Lecturer: Take one MBr₆ octahedron of a cubic perovskite CsMBr₃, with M = Ge, Sn or Pb counted as an M²⁺ ion with two valence s electrons. Hold the bromine cage fixed and move the cation a distance Q along z, toward one bromine. How does the tendency to sit off centre respond to five changes, made one at a time? (a) The cation s level is lowered. (b) The anion p level is raised. (c) The empty cation p level is raised. (d) The coupling between cation s and anion p is increased. (e) The cage is compressed. Give the sign of each effect first, then its size.

Student: Aren't (a) and (b) the same question? Both move anion p away from cation s, so both should reduce the mixing and weaken the distortion.

Lecturer: Both reduce the mixing. The effect on the distortion has to be derived, so fix a model. Keep three orthonormal orbitals: the cation s at energy εₛ, the totally symmetric combination a of the six bromine p orbitals that point at the cation, at εₐ > εₛ, and the cation p orbital along z, at εₚ. Four independent electrons fill the two lowest levels, without spin–orbit coupling. Everything else is collected in an elastic energy ½k₀Q² with k₀ > 0, and Q is a static classical coordinate.

Under inversion s and a are even and p is odd, so the couplings to p are odd in Q and the other matrix elements are even. We keep terms through first order in Q:

⟨s|H|a⟩ = V,  ⟨s|H|p⟩ = FₛQ,  ⟨a|H|p⟩ = FₚQ.

Choose s positive in its outer region, p positive on the +z side, and the phase of a so that V > 0. That Fₛ and Fₚ are both positive is an assumption.

Student: At Q = 0 the p orbital drops out, and I have a two-level problem.

Lecturer: Yes. With Δ = εₐ − εₛ, its solution is

tan 2t = 2(V/Δ),  0 < t < π/4,

ψ₊ = sin t · s + cos t · a,  E₊ = εₐ + V tan t,

ψ₋ = cos t · s − sin t · a,  E₋ = εₛ − V tan t.

The antibonding level ψ₊ is the upper filled level, and its s weight is sin²t. We require εₚ > E₊, so that p is the empty level.

Off centre, ψ₊ and ψ₋ couple to p with matrix elements G₊Q and G₋Q, where

G₊ = Fₛ sin t + Fₚ cos t,  G₋ = Fₛ cos t − Fₚ sin t.

Write the gaps as D₊ = εₚ − E₊ and D₋ = εₚ − E₋. By second-order perturbation theory each filled level drops by G²Q²/D. Each holds two electrons, so the total energy changes by ½kQ² with

k = k₀ − S,  S = 4G₊²/D₊ + 4G₋²/D₋.  (1)

I call S the softening. The centre is unstable when S exceeds k₀.

Student: But bonding and antibonding levels are both full. Their energies add up to εₛ + εₐ whatever V is. Why should the mixing matter at all?

Lecturer: The sum G₊² + G₋² = Fₛ² + Fₚ² is independent of the mixing too, but the two terms in (1) have different denominators. Mixing raises E₊, which shrinks the smaller gap, and it redistributes the coupling between the two levels.

Take a model cell with these assumed parameters, which belong to none of the three compounds: Δ = 3 eV, εₚ − εₐ = 4 eV, V = 2 eV, Fₛ = 1.5 eV/Å, Fₚ = 1.0 eV/Å and k₀ = 3.4 eV/Å². Then sin²t = 0.200, D₊ = 3 eV and D₋ = 8 eV. The antibonding level contributes 3.27 eV/Å² to S and the bonding level 0.400 eV/Å², so k = −0.267 eV/Å² and the cation leaves the centre. With V = 0 the same cell has k = +1.11 eV/Å². In this cell the instability needs the mixing.

Student: Then let me reason out (a). Lowering εₛ increases Δ, so t falls. Since dG₊/dt = G₋, which is positive in this cell, G₊ falls. E₊ = εₐ + V tan t falls too, so D₊ grows. The numerator is smaller and the denominator larger, and the antibonding term softens the centre less.

Lecturer: Correct. Now do (b).

Student: Raising εₐ by the same amount gives the same Δ, the same t and the same G₊. But dE₊/dεₐ = cos²t is positive, so D₊ shrinks this time. The two effects compete.

Lecturer: For a shift of 0.5 eV, sin²t falls to 0.171 and G₊² falls by 4.4% in both cases. In (a) D₊ grows by 3.1%, whereas in (b) it shrinks by 14%. In (b) the gap wins and the antibonding term grows.

Student: That could be an accident of your parameters. And we have both just ignored the bonding level.

Lecturer: Then sum the two terms before differentiating. Put A = εₚ − εₛ, B = εₚ − εₐ and N = AB − V². Let K be the matrix with rows (A, −V) and (−V, B), which is εₚ minus the Hamiltonian of s and a. Its eigenvectors are ψ₊ and ψ₋ and its eigenvalues are D₊ and D₋, so N = D₊D₋ > 0. With the vector f = (Fₛ, Fₚ), the softening in (1) is 4 f·K⁻¹f written in that eigenbasis. In the original basis it reads

S = 4(Fₛ²B + Fₚ²A + 2VFₛFₚ)/N.  (2)

Define x = K⁻¹f, with components

xₛ = (BFₛ + VFₚ)/N,  xₐ = (VFₛ + AFₚ)/N.

At fixed f, the identity δ(K⁻¹) = −K⁻¹ δK K⁻¹ gives δS = −4 x·δK x. At fixed k₀, to first order in the changes,

δk = −4xₛ² δεₛ − 4xₐ² δεₐ + 4(xₛ² + xₐ²) δεₚ − 8xₛxₐ δV.  (3)

Student: The first three coefficients are built from squares. So lowering s stiffens the centre, raising anion p softens it, and raising cation p stiffens it.

Lecturer: And those signs hold for any parameters with εₚ > E₊ and nonzero xₛ and xₐ, whatever the signs of Fₛ and Fₚ. Moving anion p away from cation s weakens the distortion when the separation is opened by lowering s. When it is opened by raising anion p toward the empty cation p, the distortion is strengthened. Equation (3) also orders the sizes: for equal small shifts, the effect of (c) has the magnitudes of (a) and (b) added together, as it must, because shifting all three levels alike changes nothing.

Student: The coefficient for (d) isn't a square.

Lecturer: No, and its sign rests on our assumption. With V, Fₛ and Fₚ positive, xₛ and xₐ are positive, and a larger V softens the centre. In our cell xₛ = 0.333 Å⁻¹ and xₐ = 0.417 Å⁻¹, so ∂k/∂V = −1.11 Å⁻². Reverse the sign of Fₛ and the slope becomes +0.222 Å⁻². Since xₐ > xₛ in our cell, you can also predict that (b) has a larger effect than (a).

Student: I still see no lone pair in any of this. Where is the lobe?

Lecturer: In xₛ. To first order in Q the empty orbital is p + Q(xₛs + xₐa). The filled orbitals span the rest of the three-dimensional space, so the density matrix is twice the identity minus twice the projector on the empty orbital. Its s–p element is −2Qxₛ, and the electron density gains the cross term −4Qxₛ s(r)p(r). For Q > 0 this removes density on the +z side of the cation and adds it on the −z side, which the cation has moved away from. That lobe is the stereochemically active lone pair. Its amplitude per unit displacement is set by the same xₛ that sets the response to εₛ.

Student: Now (e). Compression should increase V, so by (d) it strengthens the distortion.

Lecturer: It acts on Fₛ, Fₚ and k₀ as well, so we need further premises. For a bond length d, assume V ∝ d^(−l), both F ∝ d^(−m) and k₀ ∝ d^(−n), with l = 2, m = 3 and n = 10, and keep the three orbital energies fixed. Let d shrink by a small fraction η. Because S is quadratic in f, to first order

δk = η[nk₀ − 2(mS + 4lVxₛxₐ)].  (4)

The first term stiffens the centre and the other two soften it. They balance at n = 2(mS + 4lVxₛxₐ)/k₀ = 7.78. Our assumed n is larger, so compression weakens the distortion in this cell. With n below that value your prediction would be right.

Student: All of this concerns the curvature at Q = 0. It doesn't say how far the cation moves, and a stable centre might hide a deeper well farther out.

Lecturer: Then treat the three-level Hamiltonian at finite Q. Write its highest eigenvalue as εₚ + u, with u > 0 for Q ≠ 0. Eliminating the s and a amplitudes from the eigenvalue equation gives

u = Q²g(u),  g(u) = G₊²/(D₊ + u) + G₋²/(D₋ + u).

Here 4g(u) is expression (2) with A and B each increased by u, so 4g(0) = S. The trace of H does not depend on Q, so the two filled levels together drop by u. Measured from the centre, the total energy is

U = ½k₀Q² − 2u = u[½k₀/g(u) − 2].  (5)

The function g decreases toward zero as u grows. If k ≥ 0, then 4g(u) < k₀ for every u > 0, U is positive, and no hidden well exists. If k < 0, U is negative at small u and positive at large u. Its minimum, at u₀, gives the displacement Q₀ = √(u₀/g(u₀)) and the well depth W = −U(u₀).

Now the calculation. The shifts are 0.5 eV in (a), (b) and (c), and (a′) repeats (a) with 1.0 eV. In (d) V rises by 0.2 eV, and in (e) η = 1%. The first-order δk comes from (3) or (4), the full δk from (1) and (2) with the changed parameters, and Q₀ and W from minimising (5) numerically. Force constants are in eV/Å².

Case | sin²t | δk, first order | δk, full | k | Q₀ (Å) | W (meV)
reference | 0.200 | 0 | 0 | -0.267 | 0.38 | 9.2
(a) s down | 0.171 | +0.222 | +0.205 | -0.062 | 0.19 | 0.5
(a′) s further down | 0.146 | +0.444 | +0.381 | +0.114 | 0 | 0
(b) anion p up | 0.171 | -0.347 | -0.407 | -0.673 | 0.55 | 46.1
(c) cation p up | 0.200 | +0.569 | +0.490 | +0.224 | 0 | 0
(d) V up | 0.218 | -0.222 | -0.237 | -0.503 | 0.50 | 28.9
(e) compressed | 0.204 | +0.076 | +0.083 | -0.184 | 0.28 | 3.6

Student: Every sign is as predicted. Rows (a) and (b) have the same s weight and opposite responses, and (c) removes the distortion without changing the s weight at all. But why does the first-order estimate overshoot in (a) and undershoot in (b)?

Lecturer: Put a finite shift y > 0 into (2) and subtract the reference value:

s lowered by y:  δk = 4xₛ²y/(1 + By/N),

anion p raised by y:  δk = −4xₐ²y/(1 − Ay/N),

with x and N taken in the reference cell. The first denominator exceeds 1, so the stiffening saturates. The second is below 1, so the softening accelerates. That second formula holds for y < N/A, the shift at which E₊ reaches εₚ.

Student: If the stiffening saturates, lowering s might never bring the cation back to the centre.

Lecturer: That depends on the cell. As A grows without bound, S falls to 4Fₚ²/B, the softening by the anion orbital alone. Here that is 1 eV/Å², less than k₀, so a threshold exists. Setting S = k₀ in (2) gives it as

A = (k₀V² + 4Fₛ²B + 8VFₛFₚ)/(k₀B − 4Fₚ²).

For our cell this is 7.67 eV, reached by lowering s by 0.667 eV, between rows (a) and (a′). The s weight of the antibonding level is still 0.162 at that point, so a filled antibonding level with s character does not by itself guarantee a distortion.

The curves for (a) and (b) part in opposite directions, although they have the same s weight at every shift: (a) rises ever more slowly and crosses k = 0 at y = 0.667 eV, while (b) falls ever more steeply. Each curve is the full k from (1) and (2) against the shift y of one level, with all other parameters as in the reference cell. Raising the cation p level, (c), returns the cation to the centre at a smaller shift than (a) does.

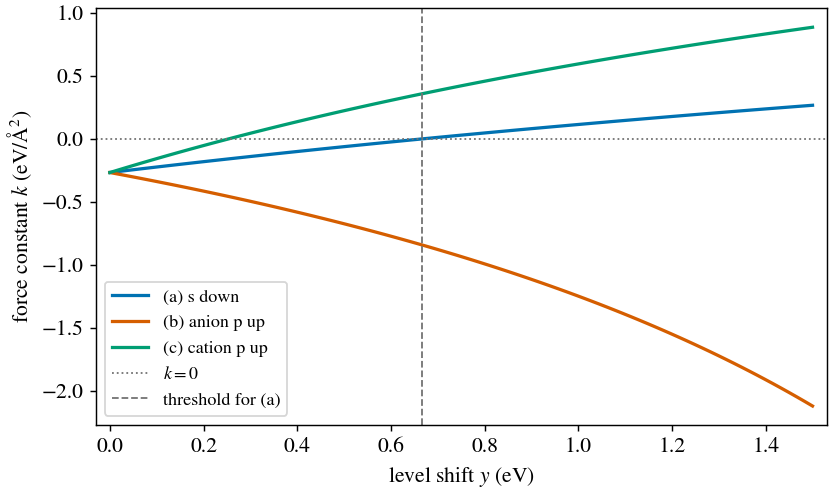

Student: Can I now rank CsGeBr₃, CsSnBr₃ and CsPbBr₃ by the depth of the cation s level?

Lecturer: That inference needs the premise that the other parameters are equal. Among cells that differ in εₛ alone, the one with the deeper s level has the larger k, and past the threshold it is centred. But the whole stiffening of row (a′) is cancelled if k₀ is also smaller by 11%. Likewise the extra softening of row (b) is cancelled if Fₛ and Fₚ are both smaller by 5.1%. To rank the three compounds within this model you need Δ, εₚ − εₐ, V, Fₛ, Fₚ and k₀ for each, and the cation sits off centre in those for which the softening (2) exceeds k₀.